J = 5/2 in a cubic field: Γ₇ and Γ₈ by operator equivalents

Premises and conventions

(i) The system is one level of angular momentum 5/2, with six states |m⟩, m = 5/2, 3/2, …, −5/2. Every Hamiltonian below is a Hermitian operator on these six states.

(ii) In zero magnetic field the Hamiltonian H commutes with the 24 rotations of a cube. The axes x, y, z are the fourfold axes, and energy is counted from the mean of the six levels.

(iii) A magnetic field of magnitude B along the unit vector n adds the term b n·J, where b = g_J μB B, μB is the Bohr magneton and g_J > 0 is the g factor of the level.

Angular momentum is measured in units of ħ, so that J × J = iJ. Write X = Jx² + Jy² + Jz², which has the value J(J + 1) = 35/4, and J± = Jx ± iJy. The phases are those of Condon and Shortley:

J₊|m⟩ = √[X − m(m + 1)] |m + 1⟩.   (1)

The five steps from m = −5/2 up to m = 5/2 therefore carry the factors √5, √8, 3, √8, √5.

Comment 1. Why one constant describes the field

The 36 operators |m⟩⟨m′| transform under rotations as the product of two angular momenta 5/2. By the Clebsch–Gordan series they split into irreducible tensors of ranks k = 0, 1, …, 5, each rank occurring once. A tensor of rank 6 or higher thus has no matrix elements within the level.

The number of independent cubic invariants of rank k is the group average of the character

χ_k(θ) = sin[(2k + 1)θ/2] / sin(θ/2).   (2)

The cube has the identity, eight rotations by 2π/3, nine by π and six by π/2. The number is therefore

N_k = [2k + 1 + 8χ_k(2π/3) + 9χ_k(π) + 6χ_k(π/2)]/24.

k | χ_k(2π/3) | χ_k(π) | χ_k(π/2) | N_k
0 | 1 | 1 | 1 | 1
1 | 0 | −1 | 1 | 0
2 | −1 | 1 | −1 | 0
3 | 1 | −1 | −1 | 0
4 | 0 | 1 | 1 | 1
5 | −1 | −1 | 1 | 0

The invariant of rank 0 is the unit matrix, which the choice of energy zero removes. One invariant of rank 4 remains, and H is a real multiple of it. The count has used premises (i) and (ii) and no assumption about the origin of the field.

Comment 2. What replacing x, y, z by Jx, Jy, Jz means

The polynomial

V = x⁴ + y⁴ + z⁴ − (3/5)r⁴

has cubic symmetry. Its Laplacian is 12r² − (3/5)·20r² = 0. A homogeneous harmonic polynomial of degree 4 is a tensor of rank 4, so V is the invariant sought, written in coordinates.

A homogeneous quartic is a fully symmetric tensor contracted with four factors of r. Contract the same tensor with four factors of J. Since J rotates as r does, the resulting operator Q rotates as V does. Because the tensor is symmetric, the rule amounts to replacing each monomial by the average over all orderings of the corresponding components of J. By the Wigner–Eckart theorem, the matrix of V summed over the electrons of an ion is, within the level, a constant times the matrix of Q. This is the sense in which Q is the operator equivalent of V.

The monomial x⁴ becomes Jx⁴, and likewise for y and z. For r⁴ the symmetric tensor is the average of the three ways of pairing four indices, so r⁴ becomes

(1/3) Σ (Ji Ji Jj Jj + Ji Jj Jj Ji + Ji Jj Ji Jj),

summed over i and j. The first two sums each give X², since X commutes with every component. For the third, the commutation rule gives

Σ_i Ji Jj Ji = X Jj + i(J × J)_j = (X − 1)Jj,

so that sum is X(X − 1). Thus r⁴ becomes X² − X/3, and

Q = Jx⁴ + Jy⁴ + Jz⁴ − X(3X − 1)/5.   (3)

Define the cubic constant a by H = (a/6)Q, and take a ≠ 0.

Comment 3. Where the factor 5 and the relation a = 120B₄ come from

Insert Jx = (J₊ + J₋)/2 and Jy = (J₊ − J₋)/(2i). Products with an odd number of factors J₋ cancel between the two fourth powers, leaving

Jx⁴ + Jy⁴ = (J₊⁴ + J₋⁴ + W)/8,

where W is the sum of the six orderings of two J₊ and two J₋. Acting on |m⟩, each ordering is a walk of four steps that returns to m, so W is diagonal. By (1), the squared factors of the first and second links above m are

p = X − m(m + 1),  p′ = X − (m + 1)(m + 2),

and those of the first and second links below m are

q = X − m(m − 1),  q′ = X − (m − 1)(m − 2).

The walk that goes up twice and comes back gives pp′, and the one that goes down twice gives qq′. The four walks that pass through m after two steps together give (p + q)². Multiplying out,

pp′ + qq′ = 2X² − 4Xm² − 4X + 2m⁴ + 10m²,
(p + q)² = 4X² − 8Xm² + 4m⁴,

and hence

W = 6Jz⁴ − 12XJz² + 10Jz² + 6X² − 4X.

Put this into (3) and multiply by 20:

20Q = 35Jz⁴ − 30XJz² + 25Jz² − 6X + 3X² + (5/2)(J₊⁴ + J₋⁴).

The Stevens operators are defined by

O₄⁰ = 35Jz⁴ − 30XJz² + 25Jz² − 6X + 3X²,
O₄⁴ = (J₊⁴ + J₋⁴)/2.   (4)

With these definitions 20Q = O₄⁰ + 5O₄⁴, and

H = B₄(O₄⁰ + 5O₄⁴),  a = 120B₄.   (5)

The coefficient +5 belongs to the axes of premise (ii). Turning the x and y axes by π/4 about z multiplies J₊⁴ and J₋⁴ by −1, so the same Hamiltonian then reads B₄(O₄⁰ − 5O₄⁴).

Comment 4. Why the matrix falls into small blocks

With X = 35/4, the diagonal operator in (4) has the values

⟨m|O₄⁰|m⟩ = 35m⁴ − (475/2)m² + 3X(X − 2).

These are 60 for m = ±5/2, −180 for m = ±3/2 and 120 for m = ±1/2. They add up to zero, in agreement with the chosen energy zero.

The operator O₄⁴ changes m by 4. Within the level it joins −3/2 to 5/2 and −5/2 to 3/2, and it annihilates |1/2⟩ and |−1/2⟩. The four steps from −3/2 to 5/2 give

⟨5/2|O₄⁴|−3/2⟩ = (1/2)·√8·3·√8·√5 = 12√5.

The steps from −5/2 to 3/2 contain the same factors in reverse order and give the same value. On the ordered pair |5/2⟩, |−3/2⟩, and equally on the ordered pair |−5/2⟩, |3/2⟩, the Hamiltonian is therefore the matrix, written row by row,

60B₄ [ (1, √5), (√5, −3) ].   (6)

The states |1/2⟩ and |−1/2⟩ are eigenstates as they stand, with energy 120B₄.

Comment 5. The energies and the mixing coefficients

The eigenvalues ε of the bracket in (6) obey

(1 − ε)(−3 − ε) − 5 = (ε + 4)(ε − 2) = 0.

For an eigenvector with components c₁, c₂, the first row requires (1 − ε)c₁ + √5 c₂ = 0. The root ε = −4 gives c₂ = −√5 c₁, and the root ε = 2 gives c₁ = √5 c₂. Normalization then fixes the weights at 1/6 and 5/6.

The root ε = −4 occurs once in each block and yields a doublet at E = −240B₄ = −2a:

|7,+⟩ = √(1/6)|5/2⟩ − √(5/6)|−3/2⟩,
|7,−⟩ = √(1/6)|−5/2⟩ − √(5/6)|3/2⟩.   (7)

The root ε = 2 coincides with the energy of |±1/2⟩ and yields a quartet at E = +120B₄ = +a:

|8,3/2⟩ = −√(5/6)|−5/2⟩ − √(1/6)|3/2⟩,
|8,1/2⟩ = |1/2⟩,
|8,−1/2⟩ = −|−1/2⟩,
|8,−3/2⟩ = √(5/6)|5/2⟩ + √(1/6)|−3/2⟩.   (8)

The second label μ in |8,μ⟩ is chosen equal, modulo 4, to every m that the state contains. The overall signs are a convention, used in Comment 8.

The quartet lies 360B₄ = 3a above the doublet, so the doublet is the ground level for a > 0. The coefficients in (7) and (8) do not depend on a, because a multiplies the whole matrix.

Comment 6. Why the doublet is Γ₇ and not Γ₆

A rotation by 2π multiplies the six states by −1, so they carry a representation of the cubic double group. That group has three irreducible representations with this property. By convention Γ₆ is the one carried by a spin 1/2, Γ₇ is the other two-dimensional one, whose character for a quarter turn has the opposite sign, and Γ₈ is the four-dimensional one.

Formula (2) with k = 5/2 gives the characters 6, 0, 0 and −√2 for the angles 0, 2π/3, π and π/2. The squared modulus of a character is unchanged by an extra turn of 2π, so its average over the double group can be taken over the 24 rotations:

(36 + 6·2)/24 = 2.

By character orthogonality this average is the sum of the squared multiplicities of the irreducible parts. The level thus consists of two inequivalent irreducible parts. Each eigenspace of H is invariant under the group, so the doublet and the quartet are those two parts, and the quartet is Γ₈.

To identify the doublet, apply the quarter turn R = exp(−iπJz/2). It multiplies |m⟩ by exp(−iπm/2), a phase that is the same for values of m differing by 4. The states |7,±⟩ acquire the phases exp(∓5πi/4), and the trace is 2cos(5π/4) = −√2. A spin 1/2 has the trace 2cos(π/4) = +√2. The doublet is therefore Γ₇.

Comment 7. The g factor of Γ₇ and its sign

To first order in b/a, degenerate perturbation theory replaces b n·J by its matrix within each multiplet. In the doublet, Jz is diagonal because the two states (7) share no value of m, and

⟨7,+|Jz|7,+⟩ = (1/6)(5/2) + (5/6)(−3/2) = −5/6.

The state |7,−⟩ gives +5/6. For the transverse components, (1) gives

J₊|7,−⟩ = √(5/6)|−3/2⟩ − (5/√6)|5/2⟩,

so that

⟨7,+|J₊|7,−⟩ = −5/6 − 5/6 = −5/3.

The other three elements of J₊ vanish: this vector has no overlap with |7,−⟩, and J₊|7,+⟩ is proportional to |−1/2⟩, which lies outside the doublet.

Let s be an effective spin 1/2 with |7,+⟩ as its up state and |7,−⟩ as its down state. Then sz has the values ±1/2, and s₊ has the single nonzero element 1. All three components of J are the same multiple of those of s:

J → −(5/3)s,  H₇ = −2a + g μB B n·s,  g = −(5/3)g_J.   (9)

The first-order splitting is (5/3)g_J μB B in every direction of the field, and it determines |g| = (5/3)g_J.

A change of basis cannot turn (9) into an isotropic form with positive g. A unitary transformation of the doublet acts on the three components of s as a proper rotation. It multiplies the 3 × 3 matrix of g factors by a rotation matrix and preserves its determinant, which is −(5g_J/3)³. Exchanging the two states, for example, reverses sz and sy but leaves sx unchanged.

Comment 8. What Jz = ±11/6 and ±1/2 means in Γ₈

No two of the states (8) share a value of m, so Jz is diagonal within the quartet too. For |8,−3/2⟩,

⟨Jz⟩ = (5/6)(5/2) + (1/6)(−3/2) = 11/6.

In the order μ = 3/2, 1/2, −1/2, −3/2 the four values are

−11/6, 1/2, −1/2, 11/6.   (10)

These are the eigenvalues of Jz projected on the quartet. The unprojected Jz keeps its half-integer eigenvalues, and 11/6 is a weighted mean of two of them.

The magnitudes in (10) stand in the ratio 11/3, while those of a spin 3/2 stand in the ratio 3. A single g factor therefore cannot describe the quartet. Introduce an effective spin 3/2, called T, with Tz|8,μ⟩ = μ|8,μ⟩ and the phase convention of (1). The values (10) are odd in μ, so they can be written as αμ + βμ³. The conditions at μ = 1/2 and μ = 3/2 are

α/2 + β/8 = 1/2,  3α/2 + 27β/8 = −11/6,

with the solution α = 23/18 and β = −10/9.

The same constants serve for Jx. From (1) and (8), its nonzero elements in the quartet, apart from their transposes, are

⟨8,±3/2|Jx|8,±1/2⟩ = −√(1/6)·√8/2 = −1/√3,
⟨8,1/2|Jx|8,−1/2⟩ = −3/2,
⟨8,3/2|Jx|8,−3/2⟩ = −2·(√5/6)·(√5/2) = −5/6.   (11)

In these three positions Tx has the elements √3/2, 1 and 0, and Tx³ has 7√3/8, 5/2 and 3/4. Forming αTx + βTx³ reproduces each entry of (11). By the choice of the labels μ, the quarter turn R acts on the quartet as exp(−iπTz/2). It carries Jx into Jy and Tx into Ty, so the y component follows as well:

Ji → (23/18)Ti − (10/9)Ti³,  i = x, y, z.   (12)

Comment 9. Why the quartet splits anisotropically in a cubic site

The first-order energies of the quartet are a + bλ, where λ is an eigenvalue of the projected operator n·J. A rotation of the cube acts unitarily on the quartet. The coefficients of the characteristic polynomial are therefore cubic invariants, homogeneous of degrees 1 to 4 in n.

Half turns about the axes require the three exponents in each monomial to be all even or all odd. This excludes degree 1. In degree 3 it leaves nx ny nz, which changes sign under a quarter turn and is excluded too. The invariant of degree 2 is n² = 1, and those of degree 4 are combinations of 1 and

K = nx²ny² + ny²nz² + nz²nx².

Taking n along z, (10) fixes the coefficient of λ² as −(121/36 + 1/4) = −65/18.

For the determinant take n = (sin θ, 0, cos θ). The matrix has the diagonal (10) times cos θ and the off-diagonal elements (11) times sin θ. Expanding it gives

det = (11/12)² cos⁴θ + (11/18 + 121/16 + 25/144) cos²θ sin²θ + (1/3 − 5/4)² sin⁴θ
= 121/144 + (20/3) cos²θ sin²θ.

In this plane K = cos²θ sin²θ, so for every direction

λ⁴ − (65/18)λ² + 121/144 + (20/3)K = 0.   (13)

Along [001], K = 0 and the roots are ±11/6 and ±1/2. Along [111], K = 1/3, the constant term is 49/16, and the roots are ±3/2 and ±7/6. The values (10) thus describe a field along a fourfold axis.

Comment 10. How weak the magnetic field has to be

Projection drops the elements of J between the doublet and the quartet, such as

⟨8,−3/2|Jz|7,+⟩ = (√5/6)(5/2 + 3/2) = 2√5/3.

For a field along [001] their effect can be found in closed form, since bJz preserves the blocks of Comment 4. Take a > 0. With 60B₄ = a/2, the block on |5/2⟩, |−3/2⟩ becomes

[ (a/2 + 5b/2, √5 a/2), (√5 a/2, −3a/2 − 3b/2) ].

Half its trace is (b − a)/2, and half the difference of its diagonal elements is a + 2b. The other block follows by reversing the sign of b. Labelling each level by its state at zero field,

E(7,±) = (−a ± b)/2 − D(±b),
E(8,∓3/2) = (−a ± b)/2 + D(±b),
E(8,±1/2) = a ± b/2,   (14)

where

D(b) = √[(a + 2b)² + 5a²/4].

The radicand vanishes at b = (−2 ± i√5)a/4, so the power series of D converges for |b| < 3a/4. Squaring a trial series and matching it to 9a²/4 + 4ab + 4b² gives

D(b) = 3a/2 + 4b/3 + 20b²/(27a) − 160b³/(243a²) + …

The linear terms of (14) are then ∓5b/6 for the doublet and ±11b/6 for the mixed states of the quartet, in agreement with (9) and (10). The quadratic term equals (2√5/3)²b²/(3a), the squared coupling divided by the gap. It lowers both doublet states equally and cancels in their separation, which is

Δ = E(7,−) − E(7,+) = D(b) − D(−b) − b
= (5/3)b [1 − (64/81)(b/a)² + …].   (15)

For this direction, the leading fractional correction to the splitting given by |g| = (5/3)g_J is therefore −(64/81)(b/a)².

The expansion (15) is compared with the closed form in the plot, which shows Δ/a against b/a for a > 0 and a field along [001]. The first-order line, of slope 5/3, holds only for b ≪ a, since the full splitting bends below it and passes through a maximum. The cubic term accounts for the initial bending, but it overcorrects, visibly so before the limit of convergence b = 3a/4 is reached.

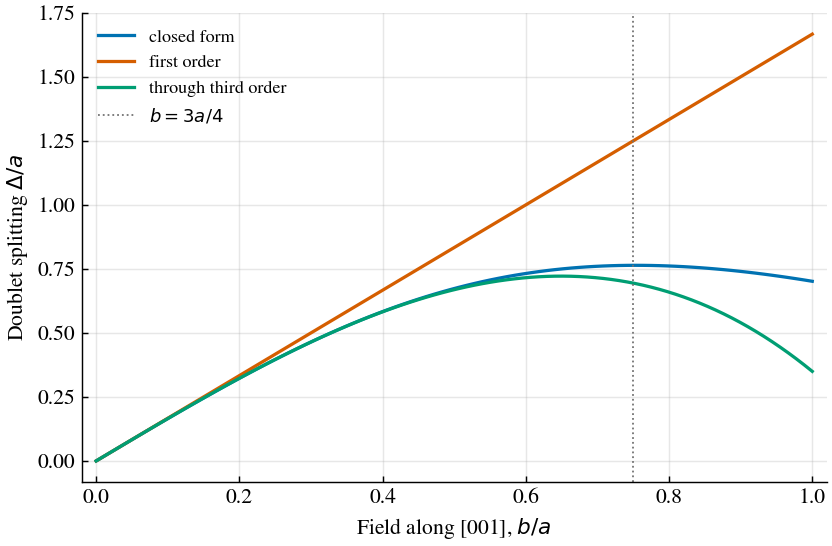

Comment 11. Numbers for a model of Fe³⁺ in MgO

MgO has the rock-salt structure (as compiled by Miglio, 2020), in which a cation site has the rotational symmetry of a cube. The model places Fe³⁺ on such a site without lowering the symmetry, and takes its five d electrons to be coupled to L = 0 and S = 5/2, so that J = S.

An electrostatic potential acts on the orbital coordinates. Within a pure L = 0 term it is a multiple of the unit matrix, and the Wigner–Eckart constant of Comment 2 is zero. The form (5) rests on the symmetry count of Comment 1, so it still holds for an effective Hamiltonian on the six states, with a as a free parameter.

Take the assumed values a/h = 600 MHz, where h is Planck's constant, and g_J = 2. The results below belong to this model. Then B₄/h = 5 MHz, and Γ₈ lies 3a/h = 1800 MHz above Γ₇. The doublet has |g| = 3.33.

Apply a field B = 2 mT along [001]. This gives b/h = 56.0 MHz and b/a = 0.0933, inside the range of convergence found in Comment 10. The table lists E/h in MHz at zero field, to first order from (9) and (10), and from the closed form (14).

State | Zero field | First order | Closed form
(8,−3/2) | 600.0 | 702.6 | 706.2
(8,1/2) | 600.0 | 628.0 | 628.0
(8,−1/2) | 600.0 | 572.0 | 572.0
(8,3/2) | 600.0 | 497.4 | 501.6
(7,−) | -1200.0 | -1153.3 | -1157.6
(7,+) | -1200.0 | -1246.7 | -1250.2

The two unmixed states have the same entries in the last two columns. The other four are displaced from their first-order positions, upward in Γ₈ and downward in Γ₇, and the quadratic term 20b²/(27a) contributes 3.87 MHz to the size of each displacement.

The doublet splitting is 93.31 MHz from |g| = (5/3)g_J and Δ/h = 92.67 MHz from the closed form. The closed-form value is smaller by 0.69 percent, and the leading correction in (15) gives 0.69 percent.